\section{Critical stiffness for steady sliding with contact ageing}

A slider is pulled through a spring over a surface whose contacts strengthen with age. If the friction coefficient changes with sliding speed through a direct coefficient $a$ and an ageing coefficient $b$, and if the contacts forget their past over a slip distance $D_c$, quasistatic steady sliding under a constant normal load $N$ is linearly stable for every drive stiffness $k>0$ that exceeds
\begin{equation}
k_c=\frac{N(b-a)}{D_c}.
\label{eq:result}
\end{equation}
For $b\le a$ the right-hand side is not positive, and steady sliding is linearly stable at any positive stiffness. The derivation follows from the premises below.

\section{Premises and conventions}

\begin{enumerate}
\item The slider has one coordinate $x(t)$ and slides forward, with $V=\dot x>0$. A dot denotes a time derivative.
\item The far end of the spring moves at the constant speed $V_0>0$. The spring has stiffness $k>0$ and pulls the slider forward with the force $k(V_0t-x)$, where the origin of $x$ is chosen so that the spring is relaxed at $x=V_0t$.
\item The total normal force $N>0$ across the contact is constant. An adhesive contribution, if there is one, is counted in $N$.
\item The friction force opposes the motion and has the magnitude
\begin{equation}
F=N\left[f_*+a\ln\frac{V}{V_*}+b\ln\frac{V_*\theta}{D_c}\right],
\label{eq:friction}
\end{equation}
with $a>0$, $b\ge 0$ and $D_c>0$. Here $f_*$ is the steady friction coefficient at the reference speed $V_*$, and $\theta>0$ is the state variable, a time that measures the age of the contacts.
\item The state variable obeys the ageing law
\begin{equation}
\dot\theta=1-\frac{V\theta}{D_c}.
\label{eq:ageing}
\end{equation}
\item The motion is quasistatic: the inertial force is left out, so the spring force equals $F$ at every instant. A later section restores the mass.
\end{enumerate}

``Linearly stable'' means that every sufficiently small disturbance, followed with the equations linearised about steady sliding, decays to zero.

\section{What the three parameters do}

Steady sliding at speed $V$ requires $\dot\theta=0$, so \eqref{eq:ageing} gives $\theta=D_c/V$. Inserting this in \eqref{eq:friction} yields the steady friction force
\begin{equation}
F_{ss}(V)=N\left[f_*+(a-b)\ln\frac{V}{V_*}\right].
\label{eq:steady}
\end{equation}
Steady friction therefore falls with speed when $b>a$ and rises with speed when $b<a$.

The way from one steady value to another shows the role of $D_c$. Let the speed be switched from $V_1$ to $V_2$ and then held, and let $\xi$ be the slip since the switch. With $\dot\theta=V_2\,d\theta/d\xi$, equation \eqref{eq:ageing} becomes linear in $\theta$. Its solution with $\theta=D_c/V_1$ at $\xi=0$ is
\begin{equation}
\theta(\xi)=\frac{D_c}{V_2}+\left(\frac{D_c}{V_1}-\frac{D_c}{V_2}\right)e^{-\xi/D_c}.
\label{eq:step}
\end{equation}
For a small step $z=\ln(V_2/V_1)$, insertion in \eqref{eq:friction} gives, to first order in $z$,
\begin{equation}
\Delta F=Nz\left[a-b\left(1-e^{-\xi/D_c}\right)\right].
\label{eq:stepforce}
\end{equation}
At $\xi=0$ the force has changed by $Naz$, with the sign of the speed change: this is the direct effect. Over a slip of order $D_c$ the ageing term then moves the change towards $N(a-b)z$. The direct effect acts at once and resists a change of speed, while the ageing effect is delayed and assists it.

\section{Equations of motion in scaled form}

The quasistatic force balance is $k(V_0t-x)=F$. Its time derivative, with \eqref{eq:friction} for $F$, reads
\begin{equation}
k(V_0-V)=N\left[a\frac{\dot V}{V}+b\frac{\dot\theta}{\theta}\right].
\label{eq:balance}
\end{equation}
This equation is equivalent to the force balance once the balance holds at one instant. Because $a>0$, it can be solved for $\dot V$. Together with \eqref{eq:ageing} it forms two first-order equations for $V$ and $\theta$.

Setting both time derivatives to zero gives $V=V_0$ from \eqref{eq:balance} and $\theta=D_c/V_0$ from \eqref{eq:ageing}. This is the single steady state. Deviations from it are measured by
\begin{equation}
u=\ln\frac{V}{V_0},\qquad
w=\ln\frac{V_0\theta}{D_c},\qquad
\tau=\frac{V_0t}{D_c},\qquad
\kappa=\frac{kD_c}{N}.
\label{eq:scaled}
\end{equation}
The scaled time $\tau$ is the distance travelled by the far end of the spring in units of $D_c$, and $\kappa$ is the scaled stiffness. Steady sliding is the point $u=w=0$.

Since $dw/d\tau=(D_c/V_0)\,\dot\theta/\theta$, the ageing law becomes
\begin{equation}
\frac{dw}{d\tau}=\frac{D_c}{V_0\theta}-\frac{V}{V_0}=e^{-w}-e^{u}.
\label{eq:w}
\end{equation}
Multiplying \eqref{eq:balance} by $D_c/(NV_0)$ gives
\begin{equation}
a\frac{du}{d\tau}+b\frac{dw}{d\tau}=\kappa\left(1-e^{u}\right).
\label{eq:u}
\end{equation}
The reference values $f_*$ and $V_*$ have dropped out, and $V_0$ enters through the unit of time alone. The quasistatic stability limit therefore cannot depend on the drive speed.

\section{Linearisation and the stability limit}

For small $u$ and $w$, $e^{u}=1+u$ and $e^{-w}=1-w$ to first order. Equation \eqref{eq:w} becomes
\begin{equation}
\frac{dw}{d\tau}=-u-w,
\label{eq:wlin}
\end{equation}
and \eqref{eq:u} becomes $a\,du/d\tau=-\kappa u+b(u+w)$. In matrix form,
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}u\\ w\end{pmatrix}
=J\begin{pmatrix}u\\ w\end{pmatrix},\qquad
J=\begin{pmatrix}(b-\kappa)/a & b/a\\ -1&-1\end{pmatrix}.
\label{eq:J}
\end{equation}
Solutions proportional to $e^{s\tau}$ exist when $s$ is an eigenvalue of $J$, that is, when
\begin{equation}
s^2-Ts+\Delta=0,\qquad
T=\frac{b-a-\kappa}{a},\qquad
\Delta=\frac{\kappa}{a},
\label{eq:char}
\end{equation}
where $T$ is the trace and $\Delta$ the determinant of $J$. In the determinant the two terms $\pm b/a$ cancel:
\begin{equation}
\Delta=-\frac{b-\kappa}{a}+\frac{b}{a}=\frac{\kappa}{a}>0.
\end{equation}

The two eigenvalues have the sum $T$ and the product $\Delta>0$. Two cases cover all possibilities.
\begin{itemize}
\item If they form a complex pair, each has the real part $T/2$.
\item If they are real, their positive product gives them the same sign, which is the sign of $T$.
\end{itemize}
In both cases all disturbances decay if and only if $T<0$. With $a>0$ this means $\kappa>b-a$, and with the definition of $\kappa$ in \eqref{eq:scaled},
\begin{equation}
k>\frac{N(b-a)}{D_c}=k_c.
\label{eq:limit}
\end{equation}
This is the stated result. For $b\le a$ it holds for every $k>0$. For $b>a$ and $0<k<k_c$, $T$ is positive and small disturbances grow.

When $u$ and $w$ decay, $F$ returns to $F_{ss}(V_0)$ by \eqref{eq:friction}. The force balance then returns the spring extension to $F_{ss}(V_0)/k$, so the slider's position relative to the drive also recovers.

\subsection{Motion at the limit}

For $b>a$ and $k=k_c$, equation \eqref{eq:char} reduces to $s^2=-(b-a)/a$. The linearised disturbance oscillates at constant amplitude with the scaled angular frequency
\begin{equation}
\Omega_c=\sqrt{\frac{b-a}{a}}.
\label{eq:Omega}
\end{equation}
One period lasts $2\pi/\Omega_c$ in $\tau$, so the drive advances during it by
\begin{equation}
\Lambda_c=2\pi D_c\sqrt{\frac{a}{b-a}}.
\label{eq:Lambda}
\end{equation}
This distance does not depend on the drive speed, whereas the frequency $V_0/\Lambda_c$ is proportional to it.

\subsection{Another evolution law with the same limit}

Replace \eqref{eq:ageing} by the slip law $\dot\theta=-(V\theta/D_c)\ln(V\theta/D_c)$. Since $V\theta/D_c=e^{u+w}$, the scaled form is $dw/d\tau=-e^{u}(u+w)$. Its linear part is again \eqref{eq:wlin}, so $J$ and $k_c$ are unchanged. The two laws differ in their nonlinear terms, which do not enter linear stability.

\section{A mechanical reading of the threshold}

The same limit follows from asking how friction responds to a small imposed vibration. Add $\delta x=A e^{i\omega t}$ to the steady motion, with real parts understood and $A$ real, and define $\Omega=\omega D_c/V_0>0$. The scaled speed disturbance is $u=\delta\dot x/V_0=i\Omega\,\delta x/D_c$. Equation \eqref{eq:wlin} gives $w=-u/(1+i\Omega)$. The friction force then changes by $\delta F=N(au+bw)$, or
\begin{equation}
\delta F=\frac{N}{D_c}\left[-\frac{b\,\Omega^2}{1+\Omega^2}
+i\Omega\left(a-\frac{b}{1+\Omega^2}\right)\right]\delta x.
\label{eq:response}
\end{equation}

The imaginary part is in phase with the velocity. Multiplying the real parts of $\delta F$ and $\delta\dot x$ and integrating over one period gives the work done against the force fluctuation,
\begin{equation}
E=\frac{\pi A^2N}{D_c}\,\Omega\left(a-\frac{b}{1+\Omega^2}\right).
\label{eq:work}
\end{equation}
For $b>a$, $E$ is positive above $\Omega_c$ and negative below it. Fast vibrations are damped because the part of the ageing effect in phase with the velocity, $b/(1+\Omega^2)$, is then smaller than the direct effect $a$. Slow vibrations are fed because this part is then larger than $a$.

A free vibration of constant amplitude needs $E=0$, hence $1+\Omega^2=b/a$, which is \eqref{eq:Omega}. It must also satisfy the quasistatic balance $-k\,\delta x=\delta F$. The real part of \eqref{eq:response} then gives
\begin{equation}
k=\frac{N}{D_c}\,\frac{b\,\Omega_c^2}{1+\Omega_c^2}
=\frac{N}{D_c}\,a\,\frac{b-a}{a}=\frac{N(b-a)}{D_c},
\label{eq:second}
\end{equation}
in agreement with \eqref{eq:limit}.

\section{What the mass changes}

With a slider mass $m$, the equation of motion is $m\ddot x=k(V_0t-x)-F$. Differentiate it once, linearise, and multiply by $D_c/(NV_0)$:
\begin{equation}
\epsilon\frac{d^2u}{d\tau^2}=-\kappa u-a\frac{du}{d\tau}-b\frac{dw}{d\tau},
\qquad \epsilon=\frac{mV_0^2}{ND_c}.
\label{eq:mass}
\end{equation}
For solutions proportional to $e^{s\tau}$, equation \eqref{eq:wlin} gives $w=-u/(1+s)$. Inserting this and multiplying by $1+s$ yields
\begin{equation}
\epsilon s^3+(\epsilon+a)s^2+(a+\kappa-b)s+\kappa=0.
\label{eq:cubic}
\end{equation}
By the Routh--Hurwitz criterion, a cubic $c_3s^3+c_2s^2+c_1s+c_0$ with $c_3$, $c_2$ and $c_0$ positive has all its roots in the left half-plane if and only if $c_2c_1>c_3c_0$. Here this condition is
\begin{equation}
(\epsilon+a)(a+\kappa-b)>\epsilon\kappa
\quad\Longleftrightarrow\quad
\kappa>(b-a)\left(1+\frac{\epsilon}{a}\right).
\end{equation}
In physical units the limit with mass is
\begin{equation}
k_c^{(m)}=\frac{N(b-a)}{D_c}\left(1+\frac{mV_0^2}{aND_c}\right).
\label{eq:kcm}
\end{equation}
For $b>a$ inertia raises the required stiffness. The second term in the bracket is the fractional increase over the quasistatic limit, and it vanishes as $V_0\to0$. For $b\le a$ sliding remains linearly stable at any positive stiffness.

\section{Illustration: a foot of an inchworm actuator}

Consider one foot of a monolayer-coated polysilicon inchworm actuator during a stretch of forward sliding. The normal load is 1 mN, taken as the total normal force. The foot is modelled as the slider above, pulled at constant speed through a spring. All other inputs are assumed: $a=$ 0.003, $b=$ 0.005, $D_c=$ 50 nm, a drive speed of 1000 nm/s and a moving mass of 10⁻⁹ kg. The results belong to this model and are not measured properties of a coating.

Here $b>a$, so there is a positive threshold. Equation \eqref{eq:result} gives
\begin{center}
$k_c=$ 40 N/m.
\end{center}

Two assumed drive springs lie on either side of it. Their scaled stiffness $\kappa$ and trace $T$ follow from \eqref{eq:scaled} and \eqref{eq:char}. Both springs satisfy $T^2<4\Delta$, so the disturbances oscillate and their amplitude varies as $e^{T\tau/2}$. It changes by a factor $e$ while the drive advances by $2D_c/|T|$.

\begin{center}
\begin{tabular}{lll}
 & Soft spring & Stiff spring\\
\hline
$k$ (N/m) & 20 & 100\\
$\kappa$ & 0.00100 & 0.00500\\
$T$ & 0.333 & −1\\
Distance $2D_c/|T|$ (nm) & 300 & 100\\
Small disturbances & grow & decay
\end{tabular}
\end{center}

At the threshold itself, \eqref{eq:Lambda} gives an oscillation with a drive advance of 385 nm per period, which at the assumed speed is a frequency of 2.60 Hz.

The oscillation grows on a spring slightly softer than $k_c$, keeps its amplitude at $k_c$ and decays on a slightly stiffer spring. Plotted is the linearised speed disturbance $u$, divided by its initial value $u_0$, against the drive advance $V_0t$, for a start with $w=0$. The load is held at 1 mN, with $a=$ 0.003, $b=$ 0.005 and $D_c=$ 50 nm.

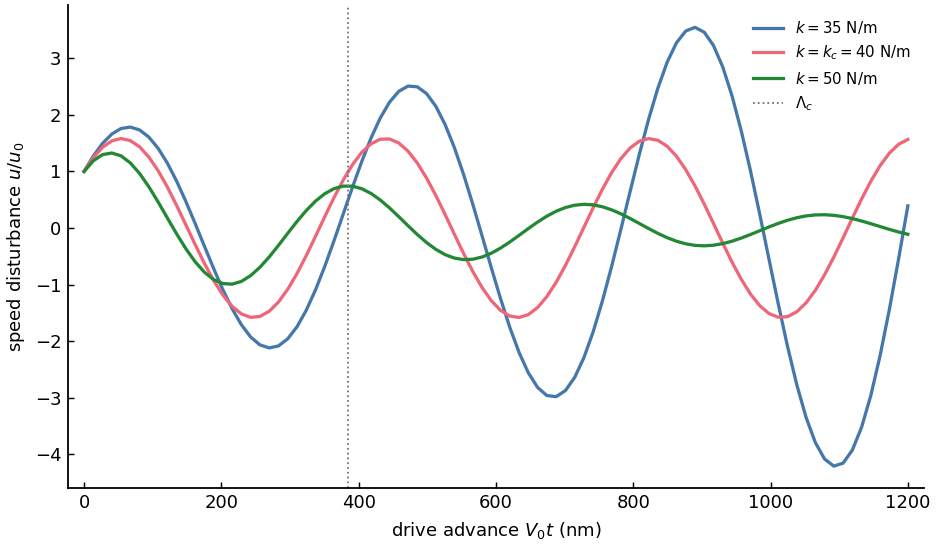

The quasistatic premise can be checked with \eqref{eq:kcm}: the mass raises the threshold by the fraction 6.7 × 10⁻⁹, which does not alter the printed value of $k_c$.

Read as a limit on load, \eqref{eq:limit} becomes $N<kD_c/(b-a)$ for $b>a$. With the same friction parameters, the stiff spring keeps steady sliding linearly stable up to a load of 2.50 mN. The given load lies below this limit, so the modelled foot slides stably on the stiff spring and unstably on the soft one.